# Unipolar limit of a non-punch-through drift region

A drift layer that blocks a high voltage has to be thick and lightly doped, and both properties raise its resistance when the device conducts. The problems below turn this conflict into one formula,

$$R=\frac{4V_B^2}{\mu\,\varepsilon\,E_c^3},$$

and then use it to lay out the drift layer of a vertical β-Ga₂O₃ Schottky diode rated at 2 kV.

## Premises and conventions

- The n-type drift layer fills $0<x<t$. The Schottky metal is at $x=0$ and a heavily doped n-type substrate begins at $x=t$. All quantities depend on $x$ alone.
- The donor density $N$ is uniform and every donor is ionised. The elementary charge is $q>0$.
- $F(x)\ge 0$ is the magnitude of the electric field under reverse bias. The field itself points from the donors to the metal, towards $-x$.
- $\varepsilon$ is the absolute static permittivity and $\mu$ the low-field electron mobility. In an anisotropic crystal both are the diagonal tensor components along $x$.
- Depletion approximation: the depleted part holds no mobile electrons, and the rest of the layer is neutral and field-free.
- The substrate is an ideal conductor. Any field that reaches it ends in a sheet of charge at $x=t$.
- Breakdown sets in when the largest value of $F$ reaches the critical field $E_c$. This $E_c$ is a constant, independent of $N$ and $t$.
- $V$ is the magnitude of the potential drop across the drift layer, and $V_B$ is its value at breakdown. With reverse voltage $V_R$ and built-in potential $V_{bi}$, $V=V_R+V_{bi}$.
- $R$ is the specific on-resistance of the drift layer: the voltage across the layer divided by the current density. A diode of area $A$ has the drift resistance $R/A$.

## Problem 1: the field triangle

The layer is depleted from $x=0$ to $x=w$, with $w\le t$ and $F(w)=0$. Find $F(x)$, its largest value and the potential drop $V$.

**Solution.** The charge density in the depleted part is $+qN$. Gauss's law for the field component $E_x=-F$ reads $\varepsilon\,dE_x/dx=qN$, so

$$\frac{dF}{dx}=-\frac{qN}{\varepsilon}.$$

Integration with $F(w)=0$ gives

$$F(x)=\frac{qN}{\varepsilon}(w-x).$$

The field falls linearly from the metal into the layer. Its largest value is at the metal,

$$F(0)=\frac{qNw}{\varepsilon}.$$

The potential drop is the area under the triangle:

$$V=\int_0^w F\,dx=\frac{qNw^2}{2\varepsilon}=\frac{F(0)\,w}{2}.$$

## Problem 2: thickness and doping for a given breakdown voltage

The layer is to break down at the moment when it is just fully depleted. Express its thickness $W$ and its doping $N_0$ through $V_B$, $E_c$ and $\varepsilon$.

**Solution.** "Just fully depleted" means $w=t=W$, and breakdown means $F(0)=E_c$. The last formula of Problem 1 becomes $V_B=E_cW/2$, hence

$$W=\frac{2V_B}{E_c}.$$

The peak field gives $qN_0W/\varepsilon=E_c$, hence

$$N_0=\frac{\varepsilon E_c}{qW}=\frac{\varepsilon E_c^2}{2qV_B}.$$

Doubling the breakdown voltage therefore doubles the thickness and halves the doping.

## Problem 3: the on-resistance

In the on state the whole layer is neutral and carries a current density $J$ at low field. Find $R$ for the layer of Problem 2.

**Solution.** Neutrality with fully ionised donors sets the electron density to $N_0$. This density is uniform, so there is no diffusion current, and the drift current has the magnitude $J=q\mu N_0F_{on}$. The on-state field $F_{on}$ is uniform too, and the voltage across the layer is $F_{on}W$. Therefore

$$R=\frac{F_{on}W}{J}=\frac{W}{q\mu N_0}.$$

Insert both results of Problem 2:

$$R=\frac{2V_B}{E_c}\cdot\frac{1}{q\mu}\cdot\frac{2qV_B}{\varepsilon E_c^2}=\frac{4V_B^2}{\mu\,\varepsilon\,E_c^3}.$$

One factor $V_B$ comes from the thickness and the other from the doping. Of the three powers of $E_c$, one comes from the thickness and two from the doping.

The semiconductor enters through the product $\mu\varepsilon E_c^3$. A GaN layer and a β-Ga₂O₃ layer that both meet the premises thus have, at equal $V_B$, resistances in the inverse ratio of these products.

## Problem 4: why this is a limit

A layer is called non-punch-through if the depletion edge has not passed beyond the layer at breakdown, $w\le t$ with $F(w)=0$. Show that no such layer with a breakdown drop of at least $V_B$ has a smaller $R$ than the one in Problem 3.

**Solution.** Let the layer have doping $N$ and thickness $t$. At breakdown its depletion width is $w=\varepsilon E_c/(qN)$, and its potential drop is

$$V'=\frac{E_cw}{2}=\frac{\varepsilon E_c^2}{2qN}.$$

The thickness $t$ does not appear in $V'$. Material beyond $w$ blocks no voltage, but it does add resistance:

$$R=\frac{t}{q\mu N}\ge\frac{w}{q\mu N}=\frac{4V'^2}{\mu\varepsilon E_c^3}.$$

Since $V'\ge V_B$, the right-hand side is at least $4V_B^2/(\mu\varepsilon E_c^3)$. Equality requires $t=w$ and $V'=V_B$, which is the layer of Problem 2.

## Problem 5: what punch-through changes

Now let the field reach the substrate before breakdown, so that $F(t)\ge0$ at breakdown. For a fixed $V_B$, find the thickness that minimises $R$, and compare the minimum with Problem 3.

**Solution.** At breakdown the field is a trapezium, $F(x)=E_c-qNx/\varepsilon$. Its area is

$$V_B=E_ct-\frac{qNt^2}{2\varepsilon}
\quad\Rightarrow\quad
qN=\frac{2\varepsilon(E_ct-V_B)}{t^2}.$$

Define the scaled thickness $y=E_ct/V_B$. A positive doping requires $y>1$, and $F(t)\ge0$ requires $y\le2$. The resistance becomes

$$R=\frac{t}{q\mu N}=\frac{t^3}{2\mu\varepsilon(E_ct-V_B)}=\frac{V_B^2}{\mu\varepsilon E_c^3}\,g(y),\qquad g(y)=\frac{y^3}{2(y-1)}.$$

At $y=2$ the function has the value $g=4$, which is the result of Problem 3. Its derivative is

$$g'(y)=\frac{y^2(2y-3)}{2(y-1)^2},$$

negative for $1<y<3/2$ and positive for $3/2<y\le2$. The minimum lies at $y=3/2$, where $g=27/8$:

$$R_{min}=\frac{27}{8}\,\frac{V_B^2}{\mu\varepsilon E_c^3}=\frac{27}{32}\,R.$$

This layer has the thickness $\tfrac34W$ and the doping $\tfrac89N_0$. The factor 4 thus belongs to the non-punch-through condition. Within the same premises, a punch-through layer goes below it by the fraction 5/32.

How closely must the thickness be chosen for punch-through to pay off? The plot shows the scaled resistance $g(y)$ with $V_B$, $E_c$, $\mu$ and $\varepsilon$ held fixed, the doping being adjusted to each thickness. The curve stays below the non-punch-through limit between $y$ = 1.24 and $y=2$, with a shallow minimum at $y=3/2$, but it climbs steeply once the layer is made thinner than this range.

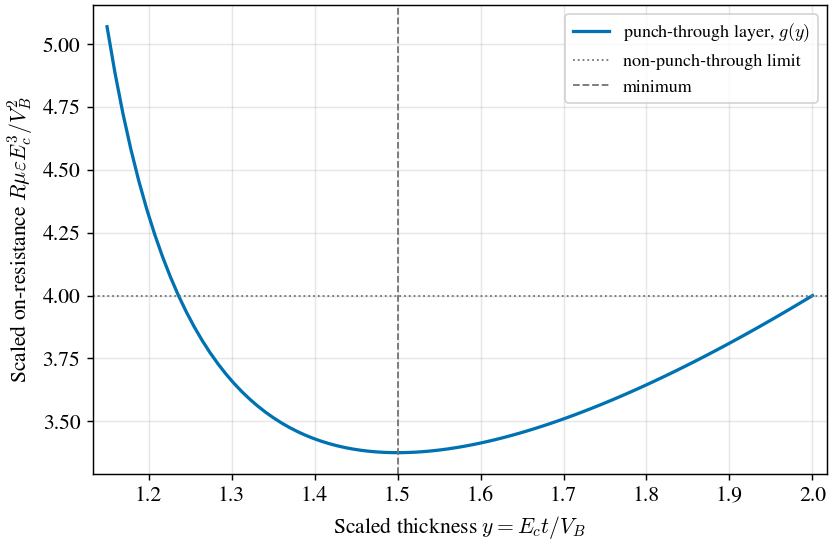

## Problem 6: a doping error

The layer is grown with the thickness $W$ of Problem 2, but its doping is $\nu N_0$ instead of $N_0$. Find the potential drop at breakdown and the on-resistance.

**Solution.** The thickness is unchanged, so the resistance is $R/\nu$, with $R$ from Problem 3. For the blocking state there are two cases.

*Doping too high, $\nu\ge1$.* The field reaches $E_c$ when the depletion width is $W/\nu$. The drop is the area of a shorter triangle:

$$V=\frac{E_cW}{2\nu}=\frac{V_B}{\nu}.$$

*Doping too low, $0<\nu<1$.* The field reaches the substrate before breakdown. At breakdown $F(x)=E_c(1-\nu x/W)$, and

$$V=E_cW\left(1-\frac{\nu}{2}\right)=(2-\nu)V_B.$$

Both expressions give $V_B$ at $\nu=1$, and both have the slope $-V_B$ there. Excess doping lowers the blocking voltage, while a deficit raises it at the price of resistance.

The second case also checks Problem 5. Relative to the layer with $\nu=1$, the ratio $V^2/R$ changes by the factor $\nu(2-\nu)^2$. Its derivative $(2-\nu)(2-3\nu)$ vanishes at $\nu=2/3$, where the factor is $32/27$, the inverse of the $27/32$ found above.

## Problem 7: a β-Ga₂O₃ Schottky diode rated at 2 kV

The diode must block a reverse voltage of 2000 V. Its layer normal is along $a^*$, the direction perpendicular to the (100) planes.

The compiled static dielectric constant along $a^*$ is 10.2 (room temperature, RF capacitance; Gopalan 2020). The other parameters are assumed: a critical field of 5 × 10⁶ V/cm, a mobility of 150 cm²/(V s) and a built-in potential of 1 V. The results are therefore those of a model diode.

1. Find $W$, $N_0$ and $R$ for the non-punch-through layer that just meets the rating.
2. Find the voltage across the layer and the heat per area at 500 A/cm².
3. Repeat part 1 for assumed critical fields of 4 × 10⁶ V/cm and 6 × 10⁶ V/cm.
4. Give the best punch-through layer for the same rating.
5. The doping can be set within a relative tolerance of ±0.1. Choose a nominal doping that keeps the rating at the thickness $W$, and find the largest resistance.

**Solution.**

**Part 1.** The drop at breakdown is $V_B=V_R+V_{bi}$ = 2001 V, and $\varepsilon$ is the dielectric constant times $\varepsilon_0$. Problem 2 gives

- thickness $W$ = 8.00 µm,
- doping $N_0$ = 3.52 × 10¹⁶ cm⁻³.

Problem 3 gives the specific on-resistance $R$ = 0.946 mΩ cm².

**Part 2.** The voltage across the layer is $JR$ = 0.473 V. The heat per area is $J^2R$ = 236 W/cm². The voltage across the metal–semiconductor junction is not part of either value.

**Part 3.** With $V_B$, $\mu$ and $\varepsilon$ held fixed, $W\propto E_c^{-1}$, $N_0\propto E_c^2$ and $R\propto E_c^{-3}$.

| Assumed $E_c$ (V/cm) | $W$ (µm) | $N_0$ (cm⁻³) | $R$ (mΩ cm²) |
|---|---|---|---|
| 4 × 10⁶ | 10.0 | 2.25 × 10¹⁶ | 1.85 |
| 5 × 10⁶ | 8.00 | 3.52 × 10¹⁶ | 0.946 |
| 6 × 10⁶ | 6.67 | 5.07 × 10¹⁶ | 0.547 |

From the first row to the last, the resistance falls by a factor of 3.38. The cube makes $E_c$ the parameter whose relative error weighs most: a small relative error in $E_c$ enters $R$ three times, one in $V_B$ twice, and one in $\mu$ or $\varepsilon$ once.

**Part 4.** For the critical field of part 1, Problem 5 gives a thickness of 6.00 µm, a doping of 3.13 × 10¹⁶ cm⁻³ and a specific on-resistance of 0.798 mΩ cm².

**Part 5.** Call the relative tolerance $\delta$. By Problem 6, the rating is lost as soon as the doping exceeds $N_0$. The upper edge of the tolerance band is therefore placed at $N_0$:

$$N_{nom}=\frac{N_0}{1+\delta}.$$

This is 3.20 × 10¹⁶ cm⁻³. The lower edge of the band is at $\nu=(1-\delta)/(1+\delta)$. There the resistance is largest,

$$R_{max}=\frac{1+\delta}{1-\delta}\,R,$$

which is 1.16 mΩ cm². At this edge the layer breaks down at a reverse voltage of 2360 V. Every doping inside the band has $\nu\le1$ and so a drop at breakdown of at least $V_B$, and the diode keeps its rating across the whole band.